# Equal weighting of particle–hole pairs in the Gaskell pseudopotential

A Jastrow factor is a function of the electron density. It therefore gives the same weight to all particle–hole pairs of one momentum, whatever their energy. The Gaskell pseudopotential minimises the energy under this restriction in the random-phase approximation (RPA). Here we keep the RPA, lift the restriction, and derive the leading changes in the pseudopotential, the structure factor and the energy.

## Conventions

We use Hartree atomic units. An unpolarised gas of $N$ electrons at zero temperature fills a periodic volume $\Omega$ with a neutralising background. The limit $N\to\infty$ is taken at fixed density $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$. Fourier transforms are defined by $u(k)=\int d^3r\,u(r)\exp(-i\mathbf k\cdot\mathbf r)$, so the Coulomb interaction is $v(k)=4\pi/k^2$. The plasma frequency is $\omega_p=\sqrt{4\pi n}$.

With $\rho_{\mathbf k}=\sum_j\exp(i\mathbf k\cdot\mathbf r_j)$, the Slater–Jastrow function is

$$
\Psi=D\exp\Big[-\sum_{i<j}u(r_{ij})\Big]\propto D\exp\Big[-\frac{1}{2\Omega}\sum_{\mathbf k\ne0}u(k)\,\rho_{\mathbf k}\rho_{-\mathbf k}\Big],\tag{1}
$$

where $D$ is the determinant of plane waves that fill the Fermi sphere for both spins. The structure factor is $S(k)=\langle\rho_{\mathbf k}\rho_{-\mathbf k}\rangle/N$, and $S_0(k)$ is its value in $D$.

## The pairs and their energies

Acting on $D$, the operator $\rho_{\mathbf k}$ moves an electron of either spin from a state $\mathbf p$ inside the Fermi sphere to a state $\mathbf p+\mathbf k$ outside it. Label these particle–hole pairs by $\alpha=1,\dots,M$. The resulting determinants are orthonormal, so $M=NS_0$. Their excitation energies are $\omega_\alpha=\mathbf k\cdot\mathbf p+k^2/2$.

Put $y=k/(2k_F)$ and $\omega_\alpha=kk_Ft$. The holes with a given $t$ lie in a plane perpendicular to $\mathbf k$, which cuts the Fermi sphere in a disc of area $\pi k_F^2[1-(t-y)^2]$. Pauli blocking removes a concentric disc of area $\pi k_F^2[1-(t+y)^2]$ where this is positive. The number of pairs per electron in $dt$ is therefore $w(t)\,dt$, with

$$
w(t)=\begin{cases}3yt,&0<t<1-y,\\[2pt] \tfrac34\left[1-(t-y)^2\right],&|1-y|<t<1+y,\end{cases}
$$

and $w=0$ elsewhere. For $y\le1$ the moments $m_j=\int t^jw\,dt$ are

$$
m_0=S_0=\tfrac32y-\tfrac12y^3,\qquad m_1=y,\qquad m_2=\tfrac34y+\tfrac12y^3-\tfrac1{20}y^5 .
$$

For $y\ge1$ they are $m_0=1$, $m_1=y$ and $m_2=y^2+\tfrac15$. In both ranges the mean pair energy is $\bar\omega=kk_Fm_1/m_0=k^2/(2S_0)$.

The relative deviations $\Delta_\alpha=\omega_\alpha/\bar\omega-1$ have zero mean. Their mean square is $\sigma^2=m_0m_2/m_1^2-1$, or

$$
\sigma^2=\begin{cases}\dfrac{5+15y^2-13y^4+y^6}{40},&y\le1,\\[8pt] \dfrac{1}{5y^2},&y\ge1.\end{cases}\tag{2}
$$

## The energy in the RPA

We take the RPA to be the following premise. The operators $B^\dagger_{\mathbf k\alpha}$ that create the pairs are independent bosons with vacuum $D$. The kinetic energy above that of $D$ is $\sum_{\mathbf k\alpha}\omega_\alpha B^\dagger_{\mathbf k\alpha}B_{\mathbf k\alpha}$. The density is $\rho_{\mathbf k}=\sum_\alpha(B^\dagger_{\mathbf k\alpha}+B_{-\mathbf k\alpha})$, where pair $\alpha$ at $-\mathbf k$ is the inverted image of pair $\alpha$ at $\mathbf k$.

The cosine and sine combinations of $\mathbf k$ and $-\mathbf k$ then separate, and we assign one combination to each of the two vectors. Each wavevector carries $M$ oscillators with real coordinates $x_\alpha=(B_\alpha+B_\alpha^\dagger)/\sqrt2$, collected in a vector $\mathbf x$. In sums over $\mathbf k$, the product $\rho_{\mathbf k}\rho_{-\mathbf k}$ becomes $2NS_0X^2$, where

$$
X=\mathbf e^T\mathbf x,\qquad \mathbf e=M^{-1/2}(1,\dots,1)^T .
$$

The potential energy is $(2\Omega)^{-1}\sum_{\mathbf k\neq0}v(k)(\rho_{\mathbf k}\rho_{-\mathbf k}-N)$, so each wavevector contributes the Hamiltonian

$$
h=\frac12\sum_\alpha\omega_\alpha\Big(-\frac{\partial^2}{\partial x_\alpha^2}+x_\alpha^2-1\Big)+nv\Big(S_0X^2-\frac12\Big).\tag{3}
$$

Consider the Gaussian $\exp(-\tfrac12\mathbf x^TG\mathbf x)$ with a real, symmetric, positive matrix $G$. The determinant $D$ corresponds to the identity, $G=1$. The coordinates have covariance $G^{-1}/2$ and the momenta have covariance $G/2$. Hence

$$
S=S_0\,\mathbf e^TG^{-1}\mathbf e .\tag{4}
$$

Let $\Delta$ be the diagonal matrix of the $\Delta_\alpha$. The expectation value of $h$, measured from its value in $D$, is

$$
\mathcal E=\frac{\bar\omega}{4}\Big\{\operatorname{tr}\big[(1+\Delta)(G+G^{-1}-2)\big]+g\,\big(\mathbf e^TG^{-1}\mathbf e-1\big)\Big\},\tag{5}
$$

with the dimensionless coupling

$$
g=\frac{2nvS_0}{\bar\omega}=\frac{4nvS_0^2}{k^2}.
$$

The correlation energy per electron is

$$
\epsilon=\frac1n\int\frac{d^3k}{(2\pi)^3}\,\mathcal E=12\int_0^\infty y^2\,\mathcal E\,dy .\tag{6}
$$

## Where the assumption enters

The Jastrow factor in (1) contributes $\exp(-nuS_0X^2)$ for each wavevector. Choosing the form (1) thus restricts the matrix to

$$
G=1+a\,\mathbf e\mathbf e^T,\qquad a=2nuS_0 .\tag{7}
$$

This is the assumption of equal weighting: every element of $G-1$ equals $a/M$, regardless of the energies of the two pairs it couples.

It enters twice. First, it turns (4) into $S=S_0/(1+a)$, which is the relation

$$
\frac1S=\frac1{S_0}+2nu .\tag{8}
$$

Second, it makes $G+G^{-1}-2$ equal to $a^2\mathbf e\mathbf e^T/(1+a)$. Since $\mathbf e^T\Delta\,\mathbf e=0$, the spread of the pair energies drops out of (5), leaving

$$
\mathcal E=\frac{\bar\omega}{4}\,\frac{a^2-ga}{1+a}.
$$

The minimum lies at $1+a=s$, where $s=\sqrt{1+g}$. This gives the Gaskell pseudopotential,

$$
2n\,u_G(k)=\frac{s-1}{S_0}=-\frac1{S_0}+\sqrt{\frac1{S_0^2}+\frac{4nv}{k^2}},\qquad \frac{4nv}{k^2}=\frac{12}{r_s^3k^4},\tag{9}
$$

together with

$$
S_G=\frac{S_0}{s},\qquad \mathcal E_G=-\frac{\bar\omega}{4}(s-1)^2 .
$$

At small $k$ we have $S_0\to3k/(4k_F)$, so the Coulomb term dominates the root and $u_G\to4\pi/(\omega_pk^2)$. At large $k$ we have $S_0=1$, and expanding the root gives $u_G\to4\pi/k^4$. This tail is the transform of a term $-r/2$ in $u(r)$, so the cusp is $u'(0)=-\tfrac12$.

## The first correction

Now let $G$ vary freely. Using $\delta G^{-1}=-G^{-1}\,\delta G\,G^{-1}$ in (5), the stationarity condition is

$$
G(1+\Delta)G=1+\Delta+g\,\mathbf e\mathbf e^T .\tag{10}
$$

Multiplying by $G^{-1}$ and taking the trace eliminates the inverse from (5). At the solution,

$$
\mathcal E=\frac{\bar\omega}{2}\operatorname{tr}\big[(1+\Delta)(G-1)\big]-\frac{\bar\omega g}{4}.\tag{11}
$$

For $\Delta=0$ the positive solution of (10) is $G_0=1+(s-1)\mathbf e\mathbf e^T$, which is Gaskell's. The restriction (7) therefore costs no energy when the pairs are degenerate. We accordingly expand in powers of $\Delta$ at fixed $s$, writing $G=G_0+G_1+G_2+\cdots$.

### First order: backflow

Define $\mathbf f$ by $\Delta\mathbf e=\sigma\mathbf f$. It is a unit vector orthogonal to $\mathbf e$. The first-order terms of (10) are

$$
G_0G_1+G_1G_0=\Delta-G_0\Delta G_0=-(s-1)\,\sigma\,(\mathbf e\mathbf f^T+\mathbf f\mathbf e^T).
$$

Because $G_0\mathbf e=s\mathbf e$ and $G_0\mathbf f=\mathbf f$, the solution is

$$
G_1=b\,(\mathbf e\mathbf f^T+\mathbf f\mathbf e^T),\qquad b=-\sigma\,\frac{s-1}{s+1}.\tag{12}
$$

Through this order the matrix elements are

$$
(G-1)_{\alpha\beta}=\frac{s-1}{M}\left[1-\frac{\Delta_\alpha+\Delta_\beta}{s+1}\right].
$$

Pairs below the mean energy gain weight, and pairs above it lose weight.

The wavefunction acquires the factor $\exp(-bXY)$, with $Y=\mathbf f^T\mathbf x$. Apart from a multiple of $X$, the coordinate $Y$ is the sum over pairs weighted by their energies. To express this sum in electron coordinates, let $\hat T$ be the kinetic energy operator and $T_0$ its eigenvalue in $D$. Then

$$
\sum_\alpha\omega_\alpha B^\dagger_{\mathbf k\alpha}D=(\hat T-T_0)\rho_{\mathbf k}D=\sum_j\exp(i\mathbf k\cdot\mathbf r_j)\Big(\frac{k^2}{2}-i\mathbf k\cdot\nabla_j\Big)D .
$$

Multiply the gradient term by $\rho_{-\mathbf k}$ and by a function of $k$, and sum over $\mathbf k$. The result is the linear change of $D$ when each argument $\mathbf r_j$ is displaced by a sum of pair terms, $\sum_l\boldsymbol\eta(\mathbf r_j-\mathbf r_l)$. Such a displacement is called backflow. No choice of $u$ reproduces it, because (7) has no element between $\mathbf e$ and $\mathbf f$.

### Second order: pseudopotential, structure factor and energy

We continue to define $u$ by the coefficient of $X^2$, with the other coordinates taken orthogonal to $\mathbf e$. This convention reads $2nuS_0=\mathbf e^TG\mathbf e-1$. Since $\mathbf e^TG_1\mathbf e=0$, the pseudopotential first changes at second order, where (10) gives

$$
G_0G_2+G_2G_0=-G_1^2-G_1\Delta G_0-G_0\Delta G_1 .
$$

Take the element of this equation along $\mathbf e$, and then its trace over the orthogonal subspace, on which $G_0$ is the identity:

$$
\mathbf e^TG_2\mathbf e=-b\sigma-\frac{b^2}{2s},\qquad \operatorname{tr}G_2-\mathbf e^TG_2\mathbf e=-b\sigma-\frac{b^2}{2}.\tag{13}
$$

Dividing the first of these by $s-1$ and inserting (12) gives the correction to the pseudopotential,

$$
\boxed{\;\frac{\delta u}{u_G}=\sigma^2\,\frac{2s^2+s+1}{2s(s+1)^2}\;}\tag{14}
$$

This change accompanies the backflow factor. Within the form (1), $u_G$ remains the optimum.

The factor multiplying $\sigma^2$ in (14) equals $\tfrac12-(s^3-1)/[2s(s+1)^2]$. As $s>1$, the relative correction lies between zero and $\sigma^2/2$. At small $k$, $\sigma^2\to\tfrac18$ and $s\to3\omega_p/(2k_Fk)$, while at large $k$, $s\to1$. Therefore

$$
\frac{\delta u}{u_G}\to\frac{k_Fk}{12\,\omega_p}\quad(k\to0),\qquad \frac{\delta u}{u_G}\to\frac{2k_F^2}{5k^2}\quad(k\to\infty).
$$

Both expressions tend to zero, so the correction preserves the long-wavelength form $4\pi/(\omega_pk^2)$ and the cusp.

For the structure factor, block inversion of $G$ gives $1/(\mathbf e^TG^{-1}\mathbf e)=\mathbf e^TG\mathbf e-b^2$ through second order. Relation (8) is thus replaced by

$$
\frac1S=\frac1{S_0}+2nu-\frac{b^2}{S_0},
$$

and with $u=u_G+\delta u$ this yields

$$
\frac{\delta S}{S_G}=-\sigma^2\,\frac{(s-1)(3s+1)}{2s^2(s+1)^2}.\tag{15}
$$

In the energy (11), the first-order terms $\operatorname{tr}G_1$ and $\operatorname{tr}[\Delta(G_0-1)]$ both vanish. The second-order terms are $\operatorname{tr}G_2$, given by (13), and $\operatorname{tr}(\Delta G_1)=2b\sigma$. Their sum is $-b^2(s+1)/(2s)$, so

$$
\delta\mathcal E=-\frac{\bar\omega\,b^2(s+1)}{4s},\qquad \frac{\delta\mathcal E}{\mathcal E_G}=\frac{\sigma^2}{s(s+1)}.\tag{16}
$$

### The energy to all orders in the spread

The remainder left by (16) follows from the ground state of (3). Let $W=\bar\omega(1+\Delta)$. The squared normal-mode frequencies are the eigenvalues of $K=W^2+g\bar\omega\,W^{1/2}\mathbf e\mathbf e^TW^{1/2}$, and the zero-point energies give

$$
\mathcal E_{\rm all}=\tfrac12\operatorname{tr}\big(K^{1/2}-W\big)-\tfrac14g\bar\omega .
$$

Since $K-W^2$ has rank one, $\det(K+\xi^2)/\det(W^2+\xi^2)=1+Q(\xi)$, where

$$
Q(\xi)=2nv\int w(t)\,\frac{kk_Ft}{(kk_Ft)^2+\xi^2}\,dt .
$$

For positive frequencies, $\int_0^\infty\ln[(\xi^2+\omega_1^2)/(\xi^2+\omega_2^2)]\,d\xi=\pi(\omega_1-\omega_2)$. Also, $\int_0^\infty Q\,d\xi=\pi g\bar\omega/2$. Together these give

$$
\mathcal E_{\rm all}=\frac1{2\pi}\int_0^\infty\big[\ln(1+Q)-Q\big]\,d\xi .\tag{17}
$$

## Size of the correction at $r_s=1$

At this density $k_F$ is 1.92 bohr$^{-1}$ and $\omega_p$ is 1.73 hartree. The table evaluates (2), (9) and (14)–(17) at four wavevectors.

| $k/k_F$ | $s$ | $\sigma^2$ | $u_G$ (bohr$^3$) | $\delta u/u_G$ (%) | $\delta S/S_G$ (%) | $\delta\mathcal E/\mathcal E_G$ (%) | $\mathcal E_{\rm all}/\mathcal E_G-1$ (%) |
|---|---|---|---|---|---|---|---|
| 1/2 | 1.71 | 0.147 | 4.02 | 5.02 | −1.49 | 3.19 | 3.91 |
| 1 | 1.19 | 0.199 | 0.581 | 8.74 | −1.27 | 7.62 | 9.93 |
| 2 | 1.03 | 0.200 | 0.0571 | 9.80 | −0.257 | 9.60 | 13.8 |
| 4 | 1.00 | 0.0500 | 0.00362 | 2.50 | −0.00430 | 2.49 | 2.67 |

The relative correction to $u$ is suppressed at long wavelengths by the growth of $s$, and at short wavelengths by the decay of $\sigma^2$. Between these limits it reaches a maximum of 11.4 % at $k/k_F$ = 1.63. In each row the structure factor changes by a smaller fraction than the pseudopotential.

The last two columns measure the truncation at second order. At the four wavevectors, (16) supplies between 69 % and 93 % of the energy gained by lifting the restriction to all orders.

A peak just below $2k_F$ dominates the relative corrections to both the pseudopotential and the energy, as the plot of (14)–(16) against $k/k_F$ at $r_s=1$ shows. Both curves merge with the bound $\sigma^2/2$ at short wavelengths, where $s\to1$, while the correction to the structure factor stays small and negative. The points are the four all-order energy gains of the table, each of which lies above the second-order curve $\delta\mathcal E/\mathcal E_G$.

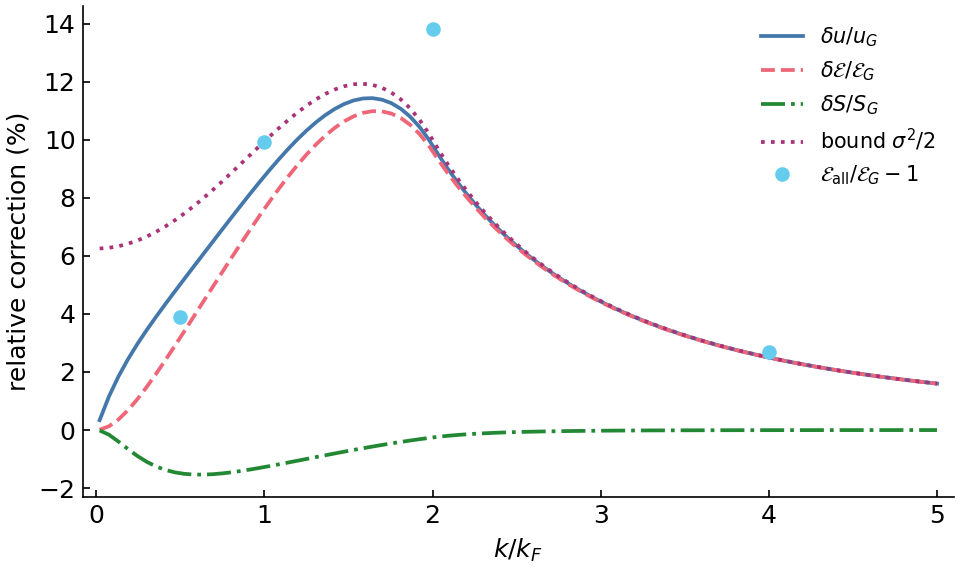

Integration over wavevectors with (6) gives the Gaskell correlation energy per electron and its first correction,

$$
\epsilon_G=-3\int_0^\infty y^2\,\bar\omega\,(s-1)^2\,dy,\qquad 
\delta\epsilon=-3\int_0^\infty y^2\,\bar\omega\,\sigma^2\,\frac{(s-1)^2}{s(s+1)}\,dy .
$$

Their values are $\epsilon_G$ = −73.6 millihartree and $\delta\epsilon$ = −3.90 millihartree. Wavevectors below $2k_F$ contribute 92 % of the correction.

Both energies belong to the oscillator Hamiltonian (3), whose premises are an infinite unpolarised gas at zero temperature and pairs that behave as independent bosons. Under these premises, and to second order in the spread of the pair energies, dropping equal weighting lowers the correlation energy to −77.5 millihartree per electron, an increase in magnitude of 5.3 %.